# Floating potential and charge of a small sphere in a collisionless plasma

## Model and conventions

- An alumina sphere of diameter 1000 nm and radius $a$ floats in an oxygen plasma. Its potential is $\phi$, with the distant plasma at zero.
- The positive ions are taken to be $\mathrm{O_2^+}$, with charge $+e$ and mass $m_i$ = 31.998 amu. Negative ions are neglected, so far from the sphere $n_e=n_i=n$.
- Far away, both species are Maxwellian and at rest on average, with temperatures $T_e$ and $T_i$.
- There are no collisions near the sphere, and no other particle or wall disturbs the plasma around it.
- Every electron or ion that arrives is absorbed and gives up its charge. The surface emits nothing.
- Arrival is isotropic, so the surface charge is uniform. There is no charge in the volume, so Gauss's law gives zero field inside. The permittivity of alumina drops out and the whole sphere is at $\phi$.
- No barrier: an ion orbit that energy and angular momentum allow at the surface is not turned back farther out. The last section tests this premise.

"Floating" means that the mean electron and ion arrival rates are equal. Define

$$y=-\frac{e\phi}{kT_e},\qquad \tau=\frac{T_e}{T_i},\qquad U_a=-e\phi=y\,kT_e .$$

We look for a negative potential, $y>0$.

**Result.**

$$e^{-y}=\sqrt{\frac{T_i m_e}{T_e m_i}}\left(1+y\,\frac{T_e}{T_i}\right),\qquad Q=4\pi\varepsilon_0 a\,\phi\quad(a\ll\lambda),$$

where $\lambda$ is the screening length of the plasma.

## Route 1: collision cross-sections

**Step 1. Grazing orbit.** A particle of charge $q$ and mass $m$ starts far away with speed $v$ and impact parameter $b$. If it just grazes the sphere with speed $v_a$, then

$$m v b=m v_a a,\qquad \tfrac12 m v^2=\tfrac12 m v_a^2+q\phi .$$

Eliminating $v_a$ gives

$$b_c^2=a^2\left(1-\frac{2q\phi}{mv^2}\right).$$

All orbits with $b<b_c$ hit the sphere, so the cross-section is $\sigma=\pi b_c^2$:

$$\sigma_i=\pi a^2\left(1+\frac{2U_a}{m_iv^2}\right),\qquad
\sigma_e=\pi a^2\left(1-\frac{2U_a}{m_ev^2}\right)\ \text{for } \tfrac12 m_ev^2>U_a .$$

Slower electrons do not arrive, and $\sigma_e=0$ for them.

For electrons no barrier premise is needed if the repulsive energy $U(r)$ falls with $r$. The product $r^2\left(\tfrac12 m_ev^2-U(r)\right)$ then rises with $r$, and the surface sets the strictest condition.

**Step 2. Sum over speeds.** Each speed class contributes density times speed times cross-section:

$$\dot N=\int \sigma(v)\,v\,f(v)\,4\pi v^2\,dv,\qquad f=n\left(\frac{m}{2\pi kT}\right)^{3/2}e^{-mv^2/2kT}.$$

Put $u=mv^2/2kT$, so that $v^3dv=2(kT/m)^2\,u\,du$. The prefactors combine to $4\pi a^2 n\sqrt{kT/2\pi m}$.

Ions, with $U_a/kT_i=y\tau$:

$$\dot N_i=4\pi a^2 n\sqrt{\frac{kT_i}{2\pi m_i}}\int_0^\infty (u+y\tau)\,e^{-u}\,du
=4\pi a^2 n\sqrt{\frac{kT_i}{2\pi m_i}}\,(1+y\tau).$$

Electrons, with $U_a/kT_e=y$:

$$\dot N_e=4\pi a^2 n\sqrt{\frac{kT_e}{2\pi m_e}}\int_y^\infty (u-y)\,e^{-u}\,du
=4\pi a^2 n\sqrt{\frac{kT_e}{2\pi m_e}}\;e^{-y}.$$

**Step 3. Balance.** Set $\dot N_e=\dot N_i$. The area and the density cancel. Dividing by $\sqrt{T_e/m_e}$ gives the stated equation for $y$.

**Step 4. Charge from the field.** Let $g(r)Q$ be the total charge inside radius $r$, particle plus plasma. Then $g(a)=1$. Assume that the surrounding plasma charge is positive and screens the particle completely at large distance, so that $0\le g\le1$. Gauss's law gives $E_r=gQ/(4\pi\varepsilon_0r^2)$. Integrate from the surface outwards, with $r=ax$:

$$\phi=\int_a^\infty E_r\,dr=\frac{Q}{4\pi\varepsilon_0a}\int_1^\infty\frac{g(ax)}{x^2}\,dx .$$

For $a/\lambda\to0$ the screening charge within any fixed multiple of $a$ becomes a vanishing fraction of $Q$, so $g(ax)\to1$ at each fixed $x$. The integrand is bounded by $1/x^2$, which is integrable. By dominated convergence the integral tends to 1, and $Q=4\pi\varepsilon_0a\phi$.

## Route 2: phase-space density at the surface

This route follows no impact parameter. It counts the particles that cross a surface element.

**Step 1. Distribution at the surface.** Without collisions, Liouville's theorem keeps the phase-space density constant along an orbit. The distant Maxwellian depends on energy alone. At the surface, incoming velocities whose orbits lead back to the distant plasma therefore carry

$$f_a(v)=n\left(\frac{m}{2\pi kT}\right)^{3/2}\exp\left(-\frac{\tfrac12mv^2+q\phi}{kT}\right).$$

Here $v$ is the local speed at the surface.

- **Electrons:** if their repulsive energy falls with $r$, the force on them points outwards everywhere. Traced back from the surface, every incoming orbit then leads to the distant plasma, where the kinetic energy is $\tfrac12m_ev^2+U_a>0$. Every incoming velocity qualifies.
- **Ions:** the energy far away is $\tfrac12m_iv^2-U_a$, which must be positive. Slower ions at the surface would be on bound orbits. These are taken as empty, since neither collisions nor emission fill them.

**Step 2. Electron flux density.** Let $v_n$ be the velocity component into the surface. The two tangential integrals of the Maxwellian give 1 each, so

$$\Gamma_e=n\,e^{-y}\sqrt{\frac{m_e}{2\pi kT_e}}\int_0^\infty v_n\,e^{-m_ev_n^2/2kT_e}\,dv_n
=n\sqrt{\frac{kT_e}{2\pi m_e}}\;e^{-y}.$$

**Step 3. Ion flux density.** The lower speed limit makes spherical velocity coordinates convenient. The angular factor for the incoming half-space is

$$2\pi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\pi .$$

With $w=m_iv^2/2kT_i$, where $w>y\tau$,

$$\Gamma_i=\pi\int v^3f_a\,dv
=n\sqrt{\frac{kT_i}{2\pi m_i}}\;e^{y\tau}\int_{y\tau}^\infty w\,e^{-w}\,dw .$$

The last integral is $(1+y\tau)e^{-y\tau}$. The exponentials cancel:

$$\Gamma_i=n\sqrt{\frac{kT_i}{2\pi m_i}}\,(1+y\tau).$$

The Boltzmann factor raises the phase-space density of the ions, and the empty bound orbits reduce the available velocity space. What remains is a linear increase with $y$.

**Step 4. Balance.** Setting $\Gamma_e=\Gamma_i$ on each surface element gives the stated equation again.

**Step 5. Charge from superposition.** The interior is field-free, so the potential at the centre equals $\phi$. Add the Coulomb potentials of the surface charge and of the plasma charge density $\rho(r)$ at the centre:

$$\phi=\frac{1}{4\pi\varepsilon_0}\left(\frac{Q}{a}+\int_a^\infty 4\pi r\rho\,dr\right).$$

Complete screening requires $\int_a^\infty4\pi r^2\rho\,dr=-Q$. Write $\langle1/r\rangle$ for the mean of $1/r$ over the screening charge. Then

$$\phi=\frac{Q}{4\pi\varepsilon_0a}\left(1-a\left\langle\frac1r\right\rangle\right).$$

If the screening charge is spread over distances of order $\lambda\gg a$, then $a\langle1/r\rangle\to0$ and $Q=4\pi\varepsilon_0a\phi$.

As a concrete case take $\rho\propto e^{-(r-a)/\lambda}/r$. This gives $\langle1/r\rangle=1/(a+\lambda)$, hence

$$Q=4\pi\varepsilon_0a\phi\left(1+\frac a\lambda\right).$$

In this case the relative correction to the charge is $a/\lambda$.

## Solving for the potential

Let $\delta=\sqrt{T_im_e/(T_em_i)}$. The function $e^{-y}-\delta(1+\tau y)$ decreases with $y$ and starts at $1-\delta$. For $\delta<1$ it has one positive root.

The root is stable. If $y$ is too large, ions arrive faster than electrons and the negative charge shrinks. If $y$ is too small, electrons arrive faster and it grows.

With $z=y+1/\tau$ the equation becomes $z\,e^z=e^{1/\tau}/(\delta\tau)$. The principal Lambert function $W$ solves it:

$$y=W\!\left(\sqrt{\frac{T_im_i}{T_em_e}}\;e^{T_i/T_e}\right)-\frac{T_i}{T_e}.$$

**Numbers for the model plasma.** Assumed parameters: $kT_e$ = 3 eV, $T_i$ = 300 K and $n$ = 10⁹ cm⁻³. For the screening length take the linear form

$$\frac1{\lambda^2}=\frac{ne^2}{\varepsilon_0}\left(\frac1{kT_e}+\frac1{kT_i}\right).$$

| Quantity | Value |
|---|---|
| $T_e/T_i$ | 116 |
| $\delta$ | 3.84 × 10⁻⁴ |
| $y$ | 2.28 |
| $\phi$ | −6.84 V |
| $Q$ | −3.81 × 10⁻¹⁶ C |
| Excess electrons, $-Q/e$ | 2380 |
| $a/\lambda$ | 0.0133 |

The density does not enter $y$, $\phi$ or $Q$ in the small-sphere limit. It enters the test of that limit through $\lambda$.

Electrons arrive faster than ions when $y$ is below its floating value, and ions arrive faster than electrons when it is above. The curves show the two flux densities at the surface against $y$, in units of $n\sqrt{kT_e/2\pi m_e}$, for $\mathrm{O_2^+}$ ions with $kT_e$ = 3 eV and $T_i$ = 300 K held fixed. They cross at $y$ = 2.28, where both fluxes have fallen or risen to 0.102 of this unit.

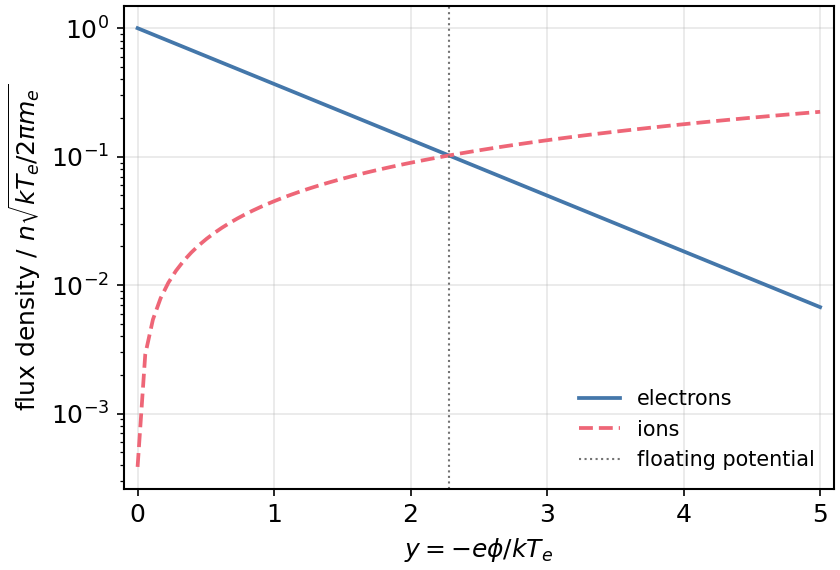

## What each route assumes

**Both routes** use the conditions listed at the start: distant Maxwellians, equal densities, singly charged ions, no collisions, full absorption, no emission, isolation and no ion barrier. Both also take the repulsive energy of the electrons to fall with $r$. Both charge steps assume complete screening and use $a\ll\lambda$.

**Route 1** also needs a central force, because it uses conservation of angular momentum. Its cross-sections hold for each speed separately. Another isotropic speed distribution can therefore be inserted in Step 2, which changes the integrals but not $\sigma$. Its charge step assumes $0\le g\le1$.

**Route 2** needs a distant distribution that depends on energy alone, and empty bound orbits. Its flux steps use no angular momentum. They need each counted incoming orbit to lead back to the distant plasma. Its charge step assumes $a\langle1/r\rangle\to0$.

**Testing the barrier premise.** Assume a screened attraction $U(r)=U_a(a/r)e^{-(r-a)/\lambda}$ with $a<\lambda$. An ion of distant energy $E$ on the grazing orbit gets through if, for all $r>a$,

$$E\,(r^2-a^2)\ \ge\ a^2U_a-r^2U(r).$$

The function $r^2U(r)$ rises from $a^2U_a$ until $r=\lambda$, so the right side can be positive only for $r>\lambda$. Barriers can therefore affect only energies

$$E<\frac{a^2}{\lambda^2-a^2}\,U_a .$$

At fixed temperatures this limit goes to zero with $a/\lambda$, and the affected share of the ion flux vanishes with it. For the model plasma, maximising the required $E$ over $r$ numerically shows that barriers can remove at most a fraction 5.8 × 10⁻⁴ of the ion flux.